**Equimolar counterdiffusion in the Bosanquet formula**

Bosanquet's formula adds the wall and gas-phase resistances of a species A in a pore:

1/D₀ = 1/D_KA + 1/D_AB

Here D_KA is the Knudsen coefficient and D_AB the binary coefficient. At finite mole fraction x_A, the formula rests on equimolar counterdiffusion, N_B = −N_A. Deposition of carbon from methane (A) in hydrogen (B) breaks this condition.

**Where the assumption enters**

Take an ideal binary gas at uniform temperature T in a long cylindrical pore, with diffuse scattering at the wall and no viscous flow. N_A and N_B are molar fluxes per pore cross-section, positive along z into the pore. The dusty-gas balance for A is

−(1/RT) dp_A/dz = N_A/D_KA + (x_B N_A − x_A N_B)/D_AB

Define D_A by N_A = −(D_A/RT) dp_A/dz. Dividing the balance by N_A and using x_B = 1 − x_A gives

1/D_A = 1/D_KA + (1 − b x_A)/D_AB, with b = 1 + N_B/N_A

Equimolar counterdiffusion means b = 0, which removes x_A and leaves Bosanquet's formula.

**The first correction**

Write w = D₀/D_AB = D_KA/(D_KA + D_AB), the gas-phase share of the Bosanquet resistance. Then

D_A = D₀/(1 − b w x_A)

Expanding for |b w x_A| < 1 gives, to first order,

D_A ≈ D₀(1 + b w x_A)

Let the pore be closed at its inner end and let CH₄ → C + 2H₂ be the sole reaction, at the wall. In steady state, all methane crossing a section is consumed deeper in the pore, and twice as much hydrogen returns. Hence N_B = −2N_A and b = −1:

D_A ≈ D₀(1 − w x_A)

The outward hydrogen flux exceeds the equimolar one and adds drag on the methane. Bosanquet's formula therefore overestimates D_A.

The same flux ratio sets a total-pressure gradient. In the sum of the balances for A and B the intermolecular terms cancel. Since D_K varies as M^(−1/2), where M is the molar mass,

−(1/RT) dp/dz = (N_A/D_KA)[1 − 2√(M_B/M_A)]

For molecular masses of 16 and 2 amu the bracket is 0.293, so the pressure falls inward. This is why D_A is defined with the gradient of p_A, and why D_AB is taken at the local pressure.

**Size in the carbon preform**

Consider a section of a pore of diameter d = 10 µm at 1300 K, where the local pressure is 20 kPa and x_A = 0.1. The Knudsen coefficient is D_KA = (d/3)√(8RT/(πM_A)). The product p·D_AB is assumed to be 100 Pa m²/s at this temperature.

| Quantity | Value |
|---|---|
| D_KA | 43.7 cm²/s |
| D_AB | 50 cm²/s |
| D₀ (Bosanquet) | 23.3 cm²/s |
| w | 0.466 |
| D_A (b = −1) | 22.3 cm²/s |

The first correction lowers D₀ by 4.66 %. The unexpanded formula lowers it by 4.46 %. At a fixed gradient of p_A, the methane flux falls by the same fraction as D_A. These values belong to the model with the assumed p·D_AB and without viscous flow.

The first-order result follows the unexpanded formula closely at small x_A, then drops increasingly below it, reaching 12.4 cm²/s instead of 15.9 cm²/s at x_A = 1; Bosanquet's D₀ lies above both for all x_A > 0. Plotted is D_A against the local mole fraction of methane, with d = 10 µm, T = 1300 K and p = 20 kPa held fixed.

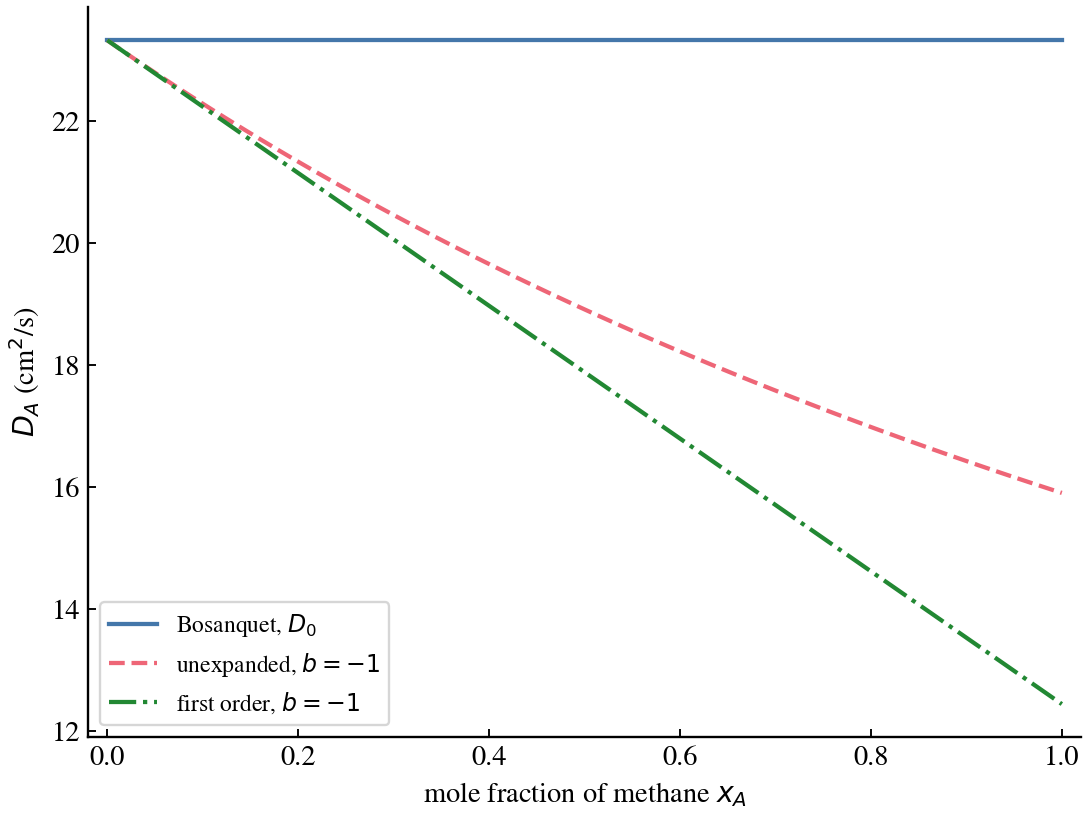

Because w < 1, the first correction for this reaction is smaller in magnitude than x_A. Raising the pressure at fixed T, d and x_A lowers D_AB, which raises w and brings the correction closer to that bound.